\section{What the spin extension does}

The nonlocal correlation energy of a van der Waals density functional is
\begin{equation}
E_c^{nl}=\frac12\iint n(\mathbf r)\,\phi\big(q_0(\mathbf r)R,\;q_0(\mathbf r')R\big)\,n(\mathbf r')\,d^3r\,d^3r',\qquad R=|\mathbf r-\mathbf r'| .
\label{eq:enl}
\end{equation}
In svdW-DF the kernel $\phi$ keeps its form. The spin densities $n_\uparrow$ and $n_\downarrow$ enter through the total density $n=n_\uparrow+n_\downarrow$ and through the inverse length $q_0$. This page works out how $q_0$ responds to polarisation, where that response changes sign, and what follows for model Li and Na atoms.

\textbf{Conventions.} Hartree atomic units are used throughout: lengths are in bohr, $q_0$ in inverse bohr, energies per electron in hartree. For a spin-unpolarised density,
\begin{equation}
k_F[n]=(3\pi^2n)^{1/3},\qquad s[n]=\frac{|\nabla n|}{2k_F[n]\,n},\qquad r_s=\Big(\frac{3}{4\pi n}\Big)^{1/3}=\frac{c_F}{k_F},\qquad c_F=\Big(\frac{9\pi}{4}\Big)^{1/3}.
\end{equation}
The polarisation is $\zeta=(n_\uparrow-n_\downarrow)/n$. The gradient coefficient $Z_{ab}$ is negative, so we use the positive number $\lambda=-Z_{ab}/9$. The vdW-DF1 choice is $Z_{ab}=$ −0.8491, which gives $\lambda=$ 0.0943; the vdW-DF2 choice is $Z_{ab}=$ −1.887, which gives $\lambda=$ 0.210. Numbers below use vdW-DF1 unless vdW-DF2 is named.

\section{From spin scaling to $q_0$}

The internal functional fixes $q_0=-(4\pi/3)\,\varepsilon_{xc}^0$. Its exchange part for an unpolarised density is
\begin{equation}
\varepsilon_x^0[n]=-\frac{3k_F[n]}{4\pi}\big(1+\lambda s[n]^2\big).
\end{equation}
Exchange acts between electrons of equal spin, which gives the spin-scaling relation
\begin{equation}
E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow].
\end{equation}
The energy density of one term is $\tfrac12(2n_\sigma)\,\varepsilon_x^0[2n_\sigma]=n_\sigma\varepsilon_x^0[2n_\sigma]$. Dividing the sum by $n$ gives the exchange energy per electron, weighted by $n_\sigma/n$. Hence
\begin{equation}
q_0=\sum_\sigma\frac{n_\sigma}{n}\,k_F[2n_\sigma]\Big(1-\frac{Z_{ab}}{9}s[2n_\sigma]^2\Big)-\frac{4\pi}{3}\,\varepsilon_c^{\rm LSDA}(n_\uparrow,n_\downarrow).
\label{eq:q0}
\end{equation}

A second form is easier to analyse. Define $k_\sigma=(6\pi^2n_\sigma)^{1/3}$ and the logarithmic slope $g_\sigma=|\nabla\ln n_\sigma|$. Then $s[2n_\sigma]=g_\sigma/(2k_\sigma)$, and the exchange part becomes
\begin{equation}
q_x=\sum_\sigma\frac{n_\sigma}{n}\Big(k_\sigma+\frac{\lambda g_\sigma^2}{4k_\sigma}\Big).
\label{eq:qx}
\end{equation}
At fixed logarithmic slope, the first term grows with density and the second falls with it. Most of what follows comes from this competition.

\section{Dimensional analysis}

Let the polarisation be uniform, $\nabla\zeta=0$. Then $g_\uparrow=g_\downarrow=g=|\nabla\ln n|$ and $k_\sigma=k_F(1\pm\zeta)^{1/3}$. Dividing $q_0$ by $k_F$ leaves three dimensionless variables, $s$, $\zeta$ and $r_s$:
\begin{equation}
\frac{q_0}{k_F}=A(\zeta)+\lambda s^2B(\zeta)-\frac{4\pi}{3}\,\frac{r_s\,\varepsilon_c(r_s,\zeta)}{c_F},
\label{eq:dimless}
\end{equation}
\begin{equation}
A=\tfrac12\big[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\big],\qquad B=\tfrac12\big[(1+\zeta)^{2/3}+(1-\zeta)^{2/3}\big].
\end{equation}
Under uniform compression, $n(\mathbf r)\to\gamma^3n(\gamma\mathbf r)$, both $s$ and $\zeta$ are carried along unchanged while $k_F$ is multiplied by $\gamma$. The exchange part of $q_0$ therefore scales as $\gamma$. The correlation part follows its own dependence on $r_s$, which becomes $r_s/\gamma$.

\section{Small and large polarisation}

\textbf{Small $\zeta$.} Expanding the binomials gives
\begin{equation}
A=1+\frac{2}{9}\zeta^2+\frac{5}{243}\zeta^4+\dots,\qquad B=1-\frac19\zeta^2-\frac{7}{243}\zeta^4-\dots
\label{eq:small}
\end{equation}
Polarisation raises the local term and lowers the gradient term, both at second order.

If $\zeta$ varies in space, the slopes of the two channels differ: $\nabla\ln n_\pm=\nabla\ln n\pm\nabla\zeta/(1\pm\zeta)$. To second order in $\zeta$ and $\nabla\zeta$ together, the factor $g^2B$ is replaced by
\begin{equation}
g^2\Big(1-\frac{\zeta^2}{9}\Big)-\frac23\,\zeta\,\nabla\ln n\cdot\nabla\zeta+|\nabla\zeta|^2 .
\label{eq:gradzeta}
\end{equation}
The last term is positive. A spatial change of polarisation can thus raise $q_0$ even where $\zeta$ itself is small.

\textbf{Full polarisation.} At $\zeta=1$ one channel remains, with $k_F[2n]=2^{1/3}k_F[n]$ and $s[2n]^2=2^{-2/3}s[n]^2$. The product $k_Fs^2$ changes by $2^{-1/3}$, so
\begin{equation}
q_x(\zeta=1)=k_F\big(2^{1/3}+2^{-1/3}\lambda s^2\big).
\label{eq:full}
\end{equation}
Equation (\ref{eq:qx}) gives a compact reading: the fully polarised $q_x$ at density $n$ equals the unpolarised $q_x$ at density $2n$ with the same logarithmic slope.

\textbf{Near full polarisation.} With $\delta=1-\zeta$ small and $\nabla\zeta=0$,
\begin{equation}
A=2^{1/3}\Big(1-\frac{2\delta}{3}\Big)+\frac{\delta^{4/3}}{2}+\dots,\qquad B=2^{-1/3}+\frac{\delta^{2/3}}{2}+\dots
\end{equation}
The gradient factor $B$ has infinite slope at $\delta=0$. A small minority density with the same logarithmic slope as the majority therefore changes the gradient term faster than linearly in $\delta$.

\section{Small and large reduced gradient}

Consider the exchange part alone and let $t=\lambda s^2$. The ratio of fully polarised to unpolarised values is
\begin{equation}
\mathcal R(t)=\frac{2^{1/3}+2^{-1/3}t}{1+t}.
\end{equation}
Its two limits and their leading corrections are
\begin{equation}
\mathcal R\simeq2^{1/3}\big[1-(1-2^{-2/3})\,t\big]\ (t\ll1),\qquad
\mathcal R\simeq2^{-1/3}\Big[1+\frac{2^{2/3}-1}{t}\Big]\ (t\gg1).
\end{equation}
The derivative of $\mathcal R$ has the sign of $2^{-1/3}-2^{1/3}$, which is negative, so $\mathcal R$ falls steadily between the limits. It passes through one at $t=2^{1/3}$:
\begin{equation}
s_\ast=\frac{2^{1/6}}{\sqrt\lambda}.
\label{eq:sstar}
\end{equation}
This is $s_\ast=$ 3.65 for vdW-DF1 and 2.45 for vdW-DF2. Below $s_\ast$ full polarisation raises $q_x$; above it, full polarisation lowers $q_x$.

A related quantity is the minimum of $q_x$ as the density varies at fixed slope $g$. For one channel, $k+\lambda g^2/(4k)$ is smallest at $k=\sqrt\lambda\,g/2$, where it equals $\sqrt\lambda\,g$. The minimum value is the same for the unpolarised and the fully polarised case. The polarised system reaches it at half the total density.

\section{Adding correlation}

The correlation term needs a concrete form. We take the model
\begin{equation}
\varepsilon_i=a_i\ln\Big(1+\frac{b_i}{r_s}+\frac{b_i}{r_s^2}\Big),\qquad a_0=\frac{\ln2-1}{2\pi^2},\qquad a_1=\frac{a_0}{2},
\end{equation}
where $i=0$ is unpolarised and $i=1$ fully polarised, with assumed parameters $b_0=$ 20.5 and $b_1=$ 27.4. Between them we interpolate by
\begin{equation}
\varepsilon_c=\varepsilon_0+(\varepsilon_1-\varepsilon_0)f(\zeta),\qquad f=\frac{A(\zeta)-1}{2^{1/3}-1}.
\end{equation}
Define the reduced loss of correlation on full polarisation,
\begin{equation}
D(r_s)=\frac{4\pi}{3}\,\frac{r_s(\varepsilon_1-\varepsilon_0)}{c_F}.
\end{equation}
For uniform $\zeta$ the change of $q_0$ relative to the unpolarised value is then
\begin{equation}
\frac{\Delta q_0}{k_F}=(A-1)\Big[1-\frac{D(r_s)}{2^{1/3}-1}\Big]-\lambda s^2(1-B).
\end{equation}
Setting it to zero gives the crossover gradient in factorised form:
\begin{equation}
\lambda s_c^2=K(\zeta)\Big[1-\frac{D(r_s)}{2^{1/3}-1}\Big],\qquad K=\frac{A-1}{1-B},
\label{eq:sc}
\end{equation}
provided the bracket is positive. One factor carries the polarisation, the other the density.

\textbf{Polarisation factor.} Equation (\ref{eq:small}) gives $K=2-\zeta^2/3+\dots$ for small $\zeta$. Near full polarisation,
\begin{equation}
K\simeq2^{1/3}\Big[1+\frac{\delta^{2/3}}{2(1-2^{-1/3})}\Big].
\end{equation}

\textbf{High density.} For $r_s\to0$ the logarithms expand to
\begin{equation}
\varepsilon_1-\varepsilon_0=a_0\Big[\ln r_s+\tfrac12\ln b_1-\ln b_0-\tfrac12r_s+\dots\Big].
\end{equation}
Thus $D$ vanishes as $r_s\ln r_s$, and at $\zeta=1$ the crossover returns to $s_\ast$.

\textbf{Low density.} For $r_s\gg b_i$,
\begin{equation}
D\simeq\frac{4\pi a_0}{3c_F}\Big[\frac{b_1}{2}-b_0+\frac{1}{r_s}\Big(\frac{b_1}{2}-\frac{b_1^2}{4}-b_0+\frac{b_0^2}{2}\Big)\Big].
\end{equation}
The limit is $D_\infty=$ 0.231, below $2^{1/3}-1=$ 0.260, so a crossover survives. Its value belongs to the assumed parameters: a form with $b_1=2b_0$ would have $D_\infty=0$ and would return to $s_\ast$ at low density too.

At full polarisation, equation (\ref{eq:sc}) gives:

\begin{center}
\begin{tabular}{cc}
$r_s$ & $s_c$\\ \hline
1 & 3.22\\
5 & 2.58\\
20 & 1.85
\end{tabular}
\end{center}

Correlation moves the sign change to smaller gradients in all three rows.

The crossover gradient $s_c$ at $\zeta=1$ is plotted against $r_s$ for vdW-DF1 and vdW-DF2, with $b_0=$ 20.5 and $b_1=$ 27.4; horizontal lines mark the exchange-only values $s_\ast$. Full polarisation raises $q_0$ below each curve and lowers it above. Both curves start close to $s_\ast$ at high density and fall as the density decreases, so the region where polarisation raises $q_0$ shrinks.

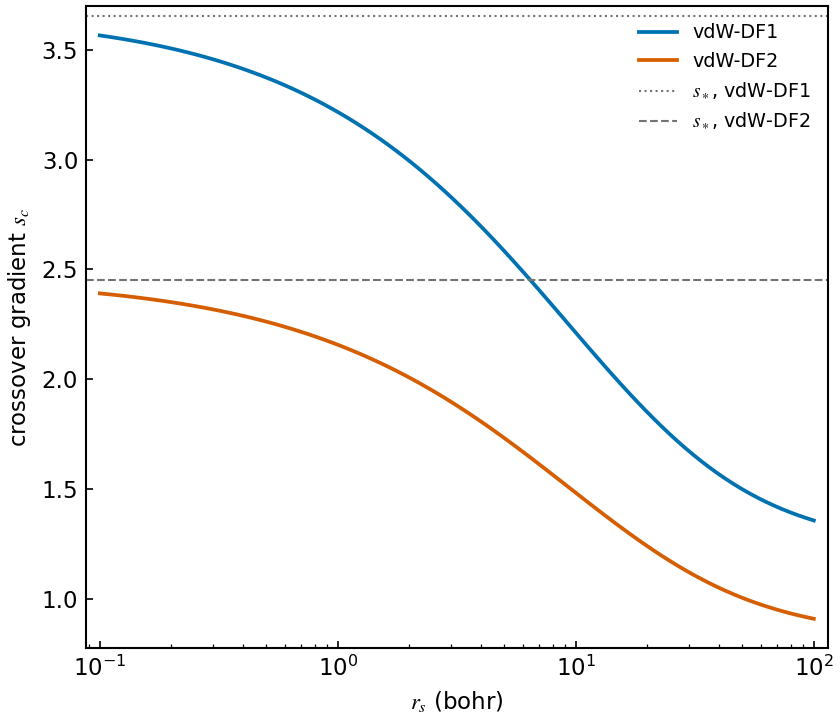

\section{What a change of $q_0$ does to dispersion}

At large separation the kernel becomes
\begin{equation}
\phi\to-\frac{12(4\pi/9)^3}{q_0^2\,q_0'^2\,(q_0^2+q_0'^2)\,R^6}.
\label{eq:asym}
\end{equation}
If $q_0$ is multiplied by $\mu$ throughout two distant fragments at fixed density, their $C_6$ coefficient is multiplied by $\mu^{-6}$. In the exchange-only limits, full polarisation of both fragments gives a factor $1/4$ when $s$ is small everywhere ($\mu=2^{1/3}$), and a factor $4$ when $s$ is large everywhere ($\mu=2^{-1/3}$).

Equation (\ref{eq:asym}) is also the Casimir--Polder integral over imaginary frequency $iu$,
\begin{equation}
\frac{3}{\pi}\int_0^\infty\frac{du}{(\omega_0^2+u^2)(\omega_0'^2+u^2)}=\frac{3}{2\omega_0\omega_0'(\omega_0+\omega_0')},\qquad\omega_0=\frac{9q_0^2}{8\pi}.
\end{equation}
Each volume element therefore responds as $n/(\omega_0^2+u^2)$. Its static sum over an atom,
\begin{equation}
\alpha_0=\int\frac{n}{\omega_0^2}\,d^3r=\Big(\frac{8\pi}{9}\Big)^2\int\frac{n}{q_0^4}\,d^3r,
\label{eq:alpha}
\end{equation}
is a convenient single number for the effect of spin.

\section{Model Li and Na atoms}

We build spherical densities from normalised one-electron shells,
\begin{equation}
\rho_m(r;\beta)=\frac{(2\beta)^{2m+1}}{4\pi(2m)!}\,r^{2m-2}e^{-2\beta r},
\end{equation}
with assumed exponents. For Li these are 2.7 ($m=1$) and 0.65 ($m=2$); for Na they are 10.7, 3.4 and 0.73 ($m=1,2,3$). Each spin channel of the Li core holds one $m=1$ electron. Each spin channel of the Na core holds one $m=1$ and four $m=2$ electrons. The valence electron is added to the up channel. All numbers in this section are results of this model.

The table compares $q_0$ from equation (\ref{eq:q0}) with the spin-blind value $q_0^{\rm blind}$, obtained from the same total density with $\zeta=0$. The column $q_m$ is the minority gradient term $(n_\downarrow/n)\,\lambda g_\downarrow^2/(4k_\downarrow)$, and $s$ refers to the total density.

\begin{center}
\begin{tabular}{lcccccc}
Atom & $r$ & $\zeta$ & $s$ & $q_m$ & $q_0$ & $q_0^{\rm blind}$\\ \hline
Li & 2 & 0.935 & 0.649 & 0.114 & 0.800 & 0.638\\
Li & 4 & 1.000 & 1.258 & 0 & 0.499 & 0.470\\
Li & 8 & 1.000 & 5.885 & 0 & 0.371 & 0.426\\
Na & 2 & 0.413 & 3.464 & 0.606 & 1.343 & 1.106\\
Na & 4 & 1.000 & 0.707 & 0.001 & 0.483 & 0.446\\
Na & 8 & 1.000 & 4.101 & 0 & 0.328 & 0.358
\end{tabular}
\end{center}

Three regions can be read off.

\textbf{Core edge.} The minority density ends with the core and has a steep slope there. In Li at $r=2$ its gradient term exceeds the whole gradient term of the spin-blind calculation, which is 0.0194. This is the effect of $\nabla\zeta$ announced by equation (\ref{eq:gradzeta}), now at large polarisation.

\textbf{Valence region.} Further out the minority gradient term dies away. Relative to the majority term it is $(n_\downarrow/n_\uparrow)^{2/3}(g_\downarrow/g_\uparrow)^2$. For core and valence exponents $\beta_c>\beta_v$ this decays as $\exp[-\tfrac43(\beta_c-\beta_v)r]$ times a power of $r$. What remains is the fully polarised case. At $r=4$ polarisation raises $q_0$ in both atoms.

\textbf{Tail.} As $n$ falls, $s$ grows, and the sign of the change reverses:

\begin{center}
\begin{tabular}{lccc}
Atom & crossover $r_c$ & $s$ at $r_c$ & $r_s$ at $r_c$\\ \hline
Li & 5.47 & 2.25 & 9.26\\
Na & 6.40 & 2.20 & 10.1
\end{tabular}
\end{center}

These values satisfy equation (\ref{eq:sc}) with $K=2^{1/3}$. Far beyond $r_c$ the gradient term dominates, $q_0\to\lambda g_\uparrow^2/(4k_\uparrow)$, and the ratio to the spin-blind value tends to $2^{-1/3}$. The integrand $n/q_0^4$ then falls as $n^{7/3}$, apart from the slowly varying slope, so equation (\ref{eq:alpha}) converges.

The integrated response shows both signs at work. Here $\Delta_{\rm in}$ and $\Delta_{\rm out}$ are the changes of $\alpha_0$, spin-resolved minus spin-blind, collected inside and outside $r_c$. All entries are in cubic bohr.

\begin{center}
\begin{tabular}{lcccc}
Atom & $\alpha_0$ & $\alpha_0^{\rm blind}$ & $\Delta_{\rm in}$ & $\Delta_{\rm out}$\\ \hline
Li & 154 & 162 & −22.1 & 14.1\\
Na & 253 & 278 & −44.6 & 19.2
\end{tabular}
\end{center}

The inner part responds less once spin is resolved and the outer part responds more. The net change of $\alpha_0$ is the sum of two contributions of opposite sign, so it cannot be inferred from the factor $2^{1/3}$ in $k_F$ alone.

\section{Summary of regimes}

\begin{center}
\begin{tabular}{ll}
Regime & Effect of polarisation on $q_0$\\ \hline
$\zeta\to0$, uniform $\zeta$, exchange part & $\Delta q_x/k_F=\tfrac19\zeta^2(2-\lambda s^2)$\\
$\zeta=1$, $\lambda s^2\ll1$, exchange part & factor $2^{1/3}$\\
$\zeta=1$, $\lambda s^2\gg1$, exchange part & factor $2^{-1/3}$\\
$\zeta=1$, exchange part & sign change at $\lambda s^2=2^{1/3}$\\
$\zeta=1$, with correlation & sign change at $\lambda s^2=2^{1/3}\big[1-D/(2^{1/3}-1)\big]$
\end{tabular}
\end{center}